# Plate and rod conductivities of a tilted anisotropic crystal

## Statement

A homogeneous crystal with a symmetric, positive definite thermal conductivity tensor $K$ is cut as a right cylinder of length $L$ and cross-sectional area $A$, with its axis along the unit vector $\mathbf n$. The two end faces are isothermal and differ in temperature by $\Delta T>0$, the sides are insulated, and a steady heat current $Q$ passes from the hot face to the cold one. The apparent conductivity of the sample is defined by

$$k_{\rm app}=\frac{QL}{A\,\Delta T}. \tag{1}$$

The plate conductivity $k_p$ and the rod conductivity $k_r$ for the direction $\mathbf n$ are

$$k_p=\mathbf n\cdot K\mathbf n,\qquad k_r=\frac{1}{\mathbf n\cdot K^{-1}\mathbf n}. \tag{2}$$

Under the premises listed below, four statements hold.

1. **Wide, thin plate.** As $L\to0$ at fixed cross-section, $k_{\rm app}\to k_p$.
2. **Long, thin rod.** As $L\to\infty$ at fixed cross-section, $k_{\rm app}\to k_r$.
3. **Order.** $k_r\le k_p$, with equality if and only if $\mathbf n$ is a principal axis, that is, an eigenvector of $K$. If two principal conductivities coincide, every direction in the plane of their axes counts as a principal axis.
4. **Finite samples.** For every length and cross-section, $k_r\le k_{\rm app}\le k_p$.

For a rectangular block with one edge parallel to the part of $K\mathbf n$ perpendicular to $\mathbf n$, the sharper bounds (18) give an upper bound on the distance from each limit.

## Premises and conventions

**P1. Conduction law.** The heat flux density follows Fourier's law, $\mathbf q=-K\nabla T$, at every point of the sample. The tensor $K$ is independent of position and of temperature.

**P2. The tensor.** $K$ is symmetric, as Onsager's reciprocity relations require in the absence of a magnetic field and of magnetic order. It is positive definite, so that every nonzero temperature gradient produces entropy. Its inverse $K^{-1}$ therefore exists and is also symmetric and positive definite.

**P3. Steady state.** The temperature does not change with time and the sample contains no heat sources, so $\nabla\cdot\mathbf q=0$.

**P4. Geometry.** The coordinate $z$ runs along $\mathbf n$ from $0$ to $L$. The cross-section $S$ is bounded and connected, and its rim is piecewise smooth and without cusps. The transverse position $\mathbf r=(x,y)$ is measured from the centroid of $S$, and $\boldsymbol\nu$ is the outward unit normal of the sides.

**P5. Boundaries.** The crystal has the temperature $T_0$ on the face $z=0$ and $T_0-\Delta T$ on the face $z=L$. These are temperatures of the crystal itself, so (1) contains no contact resistance. On the sides $\mathbf q\cdot\boldsymbol\nu=0$.

By the Lax–Milgram theorem, these premises determine one temperature field with a square-integrable gradient. The divergence theorem is applied to this field in its weak form. Throughout, $G=\Delta T/L$, and angle brackets denote an average over the volume of the sample.

Multiplying all lengths by a common factor at fixed $\Delta T$ divides the flux density by that factor and multiplies $A$ by its square. Both $Q$ and $L$ then grow by the factor itself, and (1) is unchanged. Thus $k_{\rm app}$ depends on the shape and orientation of the sample and not on its size. The limit in statement 1 is equivalent to widening a plate of fixed thickness, and the limit in statement 2 to thinning a rod of fixed length.

## Proof

### Step 1. Two auxiliary vectors

Define the dimensionless vectors $\mathbf p$, $\mathbf m$, $\mathbf b$ and $\mathbf s$ by

$$\mathbf p=\frac{K\mathbf n}{k_p}=\mathbf n+\mathbf b,\qquad \mathbf m=k_rK^{-1}\mathbf n=\mathbf n-\mathbf s. \tag{3}$$

By (2), $\mathbf p\cdot\mathbf n=\mathbf m\cdot\mathbf n=1$, so $\mathbf b$ and $\mathbf s$ are perpendicular to $\mathbf n$. From $K\mathbf m=k_r\mathbf n$, $K^{-1}\mathbf p=\mathbf n/k_p$ and the symmetry of both tensors it follows that

$$\mathbf m\cdot K\mathbf m=\mathbf m\cdot K\mathbf n=k_r,\qquad \mathbf p\cdot K^{-1}\mathbf p=\mathbf p\cdot K^{-1}\mathbf n=\frac1{k_p}.$$

Three abbreviations measure the difference between the two conductivities:

$$\delta=k_p-k_r,\qquad \rho=\frac1{k_r}-\frac1{k_p},\qquad \eta=\frac{\delta}{k_p}=k_r\rho. \tag{4}$$

For any numbers $w$ and $f$, the vector $w\mathbf n-f\mathbf s$ equals $f\mathbf m+(w-f)\mathbf n$. Its quadratic form with $K$ is therefore $k_rf^2+2k_rf(w-f)+k_p(w-f)^2$. Putting $k_p=k_r+\delta$ completes the square:

$$(w\mathbf n-f\mathbf s)\cdot K(w\mathbf n-f\mathbf s)=k_rw^2+\delta\,(w-f)^2. \tag{5}$$

In the same way, for any numbers $w$ and $g$, the vector $w\mathbf n+g\mathbf b$ equals $g\mathbf p+(w-g)\mathbf n$. Its quadratic form with $K^{-1}$ is $[g^2+2g(w-g)]/k_p+(w-g)^2/k_r$, and putting $1/k_r=1/k_p+\rho$ gives

$$(w\mathbf n+g\mathbf b)\cdot K^{-1}(w\mathbf n+g\mathbf b)=\frac{w^2}{k_p}+\rho\,(w-g)^2. \tag{6}$$

### Step 2. The plate without edges

Let the crystal fill the slab $0<z<L$, with isothermal faces and no lateral boundary. A solution that shares the translation symmetry of the slab depends on $z$ alone. Premises P1 and P3 then reduce to $k_p\,d^2T/dz^2=0$, so

$$T=T_0-Gz,\qquad \mathbf q=GK\mathbf n=k_pG\,(\mathbf n+\mathbf b). \tag{7}$$

The heat current per unit area of the faces is $\mathbf q\cdot\mathbf n=k_pG$, and its ratio to $G$ is $k_p$. The faces fix the direction of the gradient, and the flux is tilted from $\mathbf n$ by an angle $\psi_p$ with $\tan\psi_p=|\mathbf b|$.

If $\mathbf b\ne0$, the transverse flux $k_pG\,\mathbf b$ would cross the sides of a finite sample. The field (7) then violates P5, and statement 1 needs the limit taken in Step 7.

### Step 3. The rod without ends

Let the cylinder extend over all $z$, and seek a state with uniform flux, which satisfies P3 identically. The flux must be perpendicular to every normal $\boldsymbol\nu$ of the insulated sides. These normals span the transverse plane, so $\mathbf q=q\,\mathbf n$. Inverting Fourier's law gives

$$\nabla T=-qK^{-1}\mathbf n=-\frac{q}{k_r}(\mathbf n-\mathbf s),\qquad T=T_0-\frac{q}{k_r}\,(z-\mathbf s\cdot\mathbf r). \tag{8}$$

Along any line parallel to the axis the temperature falls at the rate $q/k_r$, so the ratio of the flux to the axial temperature drop per unit length is $k_r$. The sides fix the direction of the flux, and the normal of the isothermal planes is tilted from $\mathbf n$ by an angle $\psi_r$ with $\tan\psi_r=|\mathbf s|$.

If $\mathbf s\ne0$, the planes of constant $z$ are not isothermal. The field (8) then violates P5 at the ends of a finite sample, and statement 2 needs the limit taken in Step 6.

### Step 4. The order of the two conductivities

Setting $w=0$ and $f=1$ in (5) gives

$$k_p-k_r=\mathbf s\cdot K\mathbf s. \tag{9}$$

Because $K$ is positive definite, the right side is positive for $\mathbf s\neq0$ and zero for $\mathbf s=0$. By (3), $\mathbf s=0$ means $K^{-1}\mathbf n=\mathbf n/k_r$, so that $\mathbf n$ is an eigenvector of $K$. Conversely, if $K\mathbf n=\kappa\mathbf n$, then (2) gives $k_p=k_r=\kappa$. This proves statement 3.

Setting $w=0$ and $g=1$ in (6) gives $\rho=\mathbf b\cdot K^{-1}\mathbf b$. The vectors $\mathbf b$ and $\mathbf s$ therefore vanish together, and both tilt angles are nonzero whenever $\mathbf n$ is not a principal axis.

### Step 5. Bounds for a finite sample

Call a function $\tau$ a trial temperature if it has a square-integrable gradient and takes the values of P5 on the two end faces. Call a square-integrable vector field $\mathbf j$ a trial flux if it is free of divergence and has no normal component on the sides. A trial flux carries the same total current $J$ through every cross-section, and $J\neq0$ is required. The true fields $T$ and $\mathbf q$ belong to these two classes, with $J=Q$.

Since $\mathbf j\cdot\nabla\tau=\nabla\cdot(\tau\mathbf j)$, the divergence theorem turns the volume integral of this product into a surface integral. The sides contribute nothing, and $\tau$ is constant on each end face, so

$$-\int\mathbf j\cdot\nabla\tau\,dV=T_0J-(T_0-\Delta T)J=J\,\Delta T. \tag{10}$$

Define the two non-negative integrals

$$E[\tau]=\int\nabla\tau\cdot K\nabla\tau\,dV,\qquad F[\mathbf j]=\int\mathbf j\cdot K^{-1}\mathbf j\,dV.$$

By P2, $K$ has a symmetric, positive definite square root. The Cauchy–Schwarz inequality for the fields $K^{1/2}\nabla\tau$ and $K^{-1/2}\mathbf j$, combined with (10), gives

$$(J\,\Delta T)^2\le E[\tau]\,F[\mathbf j]. \tag{11}$$

For the true fields, Fourier's law makes both integrands equal to $-\mathbf q\cdot\nabla T$. Equation (10) then gives $E[T]=F[\mathbf q]=Q\,\Delta T$, which is positive because $T$ is not constant.

Choosing $\mathbf j=\mathbf q$ in (11) yields $Q\,\Delta T\le E[\tau]$, and choosing $\tau=T$ yields $\Delta T/Q\le F[\mathbf j]/J^2$. By (1), $Q\,\Delta T=k_{\rm app}G^2AL$ and $\Delta T/Q=L/(k_{\rm app}A)$. As the volume is $AL$, the two inequalities become

$$k_{\rm app}\le\frac{\langle\nabla\tau\cdot K\nabla\tau\rangle}{G^2},\qquad \frac1{k_{\rm app}}\le\frac{\langle\mathbf j\cdot K^{-1}\mathbf j\rangle}{(J/A)^2}. \tag{12}$$

The second bound is unchanged when $\mathbf j$ is multiplied by a constant, so trial fluxes may be taken dimensionless.

The plate field $\tau=T_0-Gz$ is a trial temperature, and the first bound gives $k_{\rm app}\le k_p$. The uniform field $\mathbf j=\mathbf n$ is a trial flux with $J=A$, and the second bound gives $1/k_{\rm app}\le1/k_r$. This proves statement 4.

If $\mathbf n$ is a principal axis, the two bounds coincide, and statements 1 and 2 follow at once. Steps 6 and 7 treat the remaining case, in which $\delta$, $\rho$ and $\eta$ are positive.

### Step 6. The limit of the long rod

Take a trial temperature in which the tilt of the isotherms in (8) is switched off at the ends:

$$\tau=T_0-G\,[z-f(z)\,\mathbf s\cdot\mathbf r],\qquad f(0)=f(L)=0.$$

With a prime denoting the derivative, its gradient is

$$\nabla\tau=-G\,(w\mathbf n-f\mathbf s),\qquad w=1-f'(z)\,\mathbf s\cdot\mathbf r,$$

which has the form needed for (5). Because $\mathbf r$ is measured from the centroid, $\mathbf s\cdot\mathbf r$ has zero mean over the cross-section. Its mean square defines a length $\sigma$:

$$\sigma^2=\frac1A\int_S(\mathbf s\cdot\mathbf r)^2\,dA.$$

The cross-sectional means of $w^2$ and $(w-f)^2$ are then $1+\sigma^2f'^2$ and $(1-f)^2+\sigma^2f'^2$. The terms in $f'^2$ combine with the coefficient $(k_r+\delta)\sigma^2=k_p\sigma^2=\delta\sigma^2/\eta$, and the first bound in (12) becomes

$$k_{\rm app}\le k_r+\frac{\delta}{L}\int_0^L\left[(1-f)^2+\frac{\sigma^2}{\eta}f'^2\right]dz. \tag{13}$$

To evaluate an integral of this type, take an interval of length $D$, a coordinate $\xi$ measured from its midpoint, and a length $\ell>0$. The function

$$\varphi(\xi)=1-\frac{\cosh(\xi/\ell)}{\cosh(D/2\ell)}$$

vanishes at both ends of the interval. It satisfies $(1-\varphi)^2+\ell^2\varphi'^2=\cosh(2\xi/\ell)/\cosh^2(D/2\ell)$, whose integral over the interval is $\ell\sinh(D/\ell)/\cosh^2(D/2\ell)=2\ell\tanh(D/2\ell)$. Hence

$$\frac1D\int_{-D/2}^{D/2}\left[(1-\varphi)^2+\ell^2\varphi'^2\right]d\xi=\Phi\!\left(\frac{D}{2\ell}\right),\qquad \Phi(t)=\frac{\tanh t}{t}. \tag{14}$$

For $t>0$, $\tanh t$ is smaller than both $t$ and $1$, so $\Phi(t)<1$ and $\Phi(t)<1/t$.

Choose $f(z)=\varphi(z-L/2)$ with $D=L$ and $\ell=\sigma/\sqrt\eta$. Then (13) gives

$$k_{\rm app}\le k_r+\delta\,\Phi(u),\qquad u=\frac{L\sqrt\eta}{2\sigma}. \tag{15}$$

Together with statement 4, this means $0\le k_{\rm app}-k_r<\delta/u$. At fixed cross-section $u$ grows in proportion to $L$, so $k_{\rm app}\to k_r$ as $L\to\infty$. This proves statement 2.

### Step 7. The limit of the thin plate

Take a trial flux in which the transverse part of (7) is switched off at the sides:

$$\mathbf j=w\mathbf n+g(\mathbf r)\,\mathbf b,\qquad w=1-\left(z-\frac L2\right)\mathbf b\cdot\nabla g.$$

Here $g$ is a smooth function with $g\,\mathbf b\cdot\boldsymbol\nu=0$ on the rim, so that no flux crosses the sides. The divergence is $\partial w/\partial z+\mathbf b\cdot\nabla g=0$. On the midplane $w=1$, so $J=A$.

Over the thickness, $z-L/2$ has zero mean and the mean square $L^2/12$. The means of $w^2$ and $(w-g)^2$ over $z$ are therefore $1$ and $(1-g)^2$, each increased by $L^2(\mathbf b\cdot\nabla g)^2/12$. In (6) these two increments combine with the coefficient $1/k_p+\rho=1/k_r=\rho/\eta$, and the second bound in (12) becomes

$$\frac1{k_{\rm app}}\le\frac1{k_p}+\frac{\rho}{A}\int_S\left[(1-g)^2+\frac{L^2}{12\eta}(\mathbf b\cdot\nabla g)^2\right]dA. \tag{16}$$

Given $\varepsilon>0$, choose $g$ between $0$ and $1$, zero on the rim, and equal to $1$ outside a strip along the rim whose area is at most $\varepsilon A$. The first term of the integral contributes at most $\rho\varepsilon$ to (16). The second term tends to zero as $L\to0$ with $g$ fixed. Since $\varepsilon$ is arbitrary and $1/k_{\rm app}\ge1/k_p$ by statement 4, $k_{\rm app}\to k_p$. This proves statement 1.

Now let $S$ be a rectangle with an edge of length $W$ along $x$ and an edge of length $H$ along $y$, and let the $x$ axis be parallel to $\mathbf b$. On the faces $y=\pm H/2$ the product $\mathbf b\cdot\boldsymbol\nu$ vanishes, so $g$ may be a function of $x$ alone that vanishes at $x=\pm W/2$. Choose $g=\varphi(x)$ with $D=W$ and $\ell=L|\mathbf b|/\sqrt{12\eta}$. Equations (14) and (16) give

$$\frac1{k_{\rm app}}\le\frac1{k_p}+\rho\,\Phi(v),\qquad v=\frac{W\sqrt{3\eta}}{L|\mathbf b|}. \tag{17}$$

For this rectangle $\sigma^2=(s_x^2W^2+s_y^2H^2)/12$. Combining (15) and (17) encloses the apparent conductivity of the block:

$$k_-\le k_{\rm app}\le k_+,\qquad k_-=\left[\frac1{k_p}+\rho\,\Phi(v)\right]^{-1},\qquad k_+=k_r+\delta\,\Phi(u). \tag{18}$$

Because $\Phi<1$, this interval lies inside that of statement 4. Because $\Phi(t)<1/t$, the excess of $1/k_{\rm app}$ over $1/k_p$ is bounded by a constant times $L/W$, and the excess of $k_{\rm app}$ over $k_r$ by a constant times $\sigma/L$.

## Crystal with a threefold axis

Let the crystal have a threefold rotation axis along the unit vector $\mathbf e$. By Neumann's principle, $K$ is invariant under a rotation by $2\pi/3$ about this axis. The vector $K\mathbf e$ is then invariant too, so it is parallel to $\mathbf e$, with an eigenvalue $k_\parallel$. An eigenvector perpendicular to $\mathbf e$ is rotated into a second, independent eigenvector with the same eigenvalue $k_\perp$. Every direction perpendicular to $\mathbf e$ is therefore a principal axis, and

$$K_{ij}=k_\perp\delta_{ij}+(k_\parallel-k_\perp)\,e_ie_j,$$

where $\delta_{ij}$ is the Kronecker symbol.

Let $\theta$ be the angle between $\mathbf n$ and $\mathbf e$, and choose the $x$ axis so that $\mathbf e=(\sin\theta,0,\cos\theta)$. Then $K_{xy}=K_{yz}=0$, $K_{yy}=k_\perp$, and

$$K_{xx}=k_\parallel\sin^2\theta+k_\perp\cos^2\theta,\qquad K_{zz}=k_\parallel\cos^2\theta+k_\perp\sin^2\theta,\qquad K_{xz}=(k_\parallel-k_\perp)\sin\theta\cos\theta. \tag{19}$$

The determinant of the $xz$ block is the product of its eigenvalues, $K_{xx}K_{zz}-K_{xz}^2=k_\parallel k_\perp$. Inverting this block gives $K^{-1}\mathbf n=(-K_{xz},0,K_{xx})/(k_\parallel k_\perp)$, so (2) becomes

$$k_p=k_\parallel\cos^2\theta+k_\perp\sin^2\theta,\qquad \frac1{k_r}=\frac{\cos^2\theta}{k_\parallel}+\frac{\sin^2\theta}{k_\perp}. \tag{20}$$

The ratio of the two conductivities is

$$\frac{k_p}{k_r}=\frac{K_{xx}K_{zz}}{k_\parallel k_\perp}=1+\frac{(k_\parallel-k_\perp)^2}{4k_\parallel k_\perp}\sin^22\theta. \tag{21}$$

For $k_\parallel\ne k_\perp$ and $0\le\theta\le\pi/2$, it equals $1$ at the two ends of the range, where $\mathbf n$ is a principal axis, and it is largest at $\theta=\pi/4$.

By (3) and (4), both $\mathbf b$ and $\mathbf s$ lie along $x$, with

$$b_x=\frac{K_{xz}}{K_{zz}},\qquad s_x=\frac{K_{xz}}{K_{xx}},\qquad \eta=\frac{K_{xz}^2}{K_{xx}K_{zz}}. \tag{22}$$

For a rectangular block with one edge along $x$ and $K_{xz}\neq0$, the length $\sigma$ is $|s_x|W/\sqrt{12}$. The arguments in (18) then reduce to

$$u=\sqrt3\,\frac LW\sqrt{\frac{K_{xx}}{K_{zz}}},\qquad v=\frac3u, \tag{23}$$

and the bounds are independent of $H$.

## Numerical illustration: an obliquely cut quartz plate

The model crystal has a threefold axis along $c$ and the hexagonal cell of α-quartz, with $a$ = 4.9137 Å and $c$ = 5.4047 Å (compiled values at 298 K, Sutter 2016). Its principal conductivities are assumed to be $k_\parallel$ = 10 W/(m K) and $k_\perp$ = 6 W/(m K). All thermal results below rest on these assumed values and belong to the model.

The faces are cut parallel to the lattice plane $(10\bar11)$. The reciprocal lattice vector of this plane, written without the factor $2\pi$, has the component $2/(\sqrt3\,a)$ perpendicular to the threefold axis and $1/c$ along it. Hence $\tan\theta=2c/(\sqrt3\,a)$ and $\theta$ = 51.8°.

Equation (19) gives $K_{xx}$ = 8.469 W/(m K), $K_{zz}$ = 7.531 W/(m K) and $K_{xz}$ = 1.944 W/(m K). By (20), the plate conductivity is $k_p$ = 7.531 W/(m K) and the rod conductivity is $k_r$ = 7.084 W/(m K). The plate value exceeds the rod value by 6.3 %. By (22), the flux in the plate without edges is tilted by $\psi_p$ = 14.5°, and the isotherms in the rod without ends are tilted by $\psi_r$ = 12.9°.

Equations (18) and (23) give the following bounds for three blocks of this orientation, each with a square cross-section, $H=W$, and one edge along $x$.

| Block | $L$ (mm) | $W$ (mm) | $u$ | $v$ | $k_-$ in W/(m K) | $k_+$ in W/(m K) |
|---|---|---|---|---|---|---|
| Plate | 0.5 | 10 | 0.0918 | 32.7 | 7.516 | 7.529 |
| Cube | 2 | 2 | 1.84 | 1.63 | 7.271 | 7.315 |
| Rod | 10 | 0.5 | 36.7 | 0.0817 | 7.085 | 7.097 |

The lower bound for the plate lies 0.19 % below $k_p$, and the upper bound for the rod lies 0.17 % above $k_r$. The three intervals do not overlap, so the apparent conductivity falls from plate to cube to rod, although the crystal and the direction $\mathbf n$ are the same.

The bounds $k_-$ and $k_+$ of (18) are compared below with the limits $k_p$ and $k_r$ as the aspect ratio $L/W$ varies, at fixed $\theta$ = 51.8° and with the assumed $k_\parallel$ = 10 W/(m K) and $k_\perp$ = 6 W/(m K). Both bounds fall from $k_p$ for a thin plate to $k_r$ for a long rod, and they confine $k_{\rm app}$ to a band much narrower than $k_p-k_r$ at every aspect ratio. The crossover lies near the cube, $L=W$, where $k_{\rm app}$ is roughly midway between the two limits.

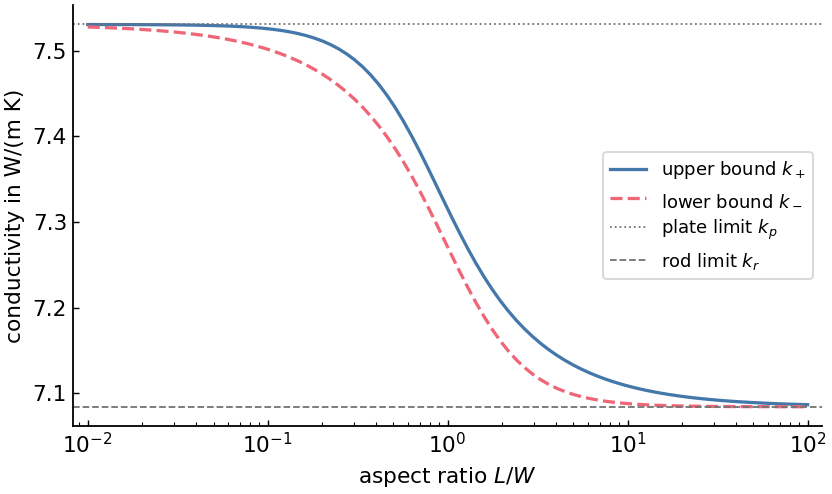

Let a heat current $Q$ = 10 W cross the plate. By (1) and (18), the temperature difference between its faces lies between $QL/(Ak_+)$ = 6.641 K and $QL/(Ak_-)$ = 6.652 K. Using $k_p$ in (1) gives 6.639 K, which lies below this interval by less than the interval's width. Using $k_r$ for the same plate gives 7.058 K, which is 6.1 % above the upper end of the interval.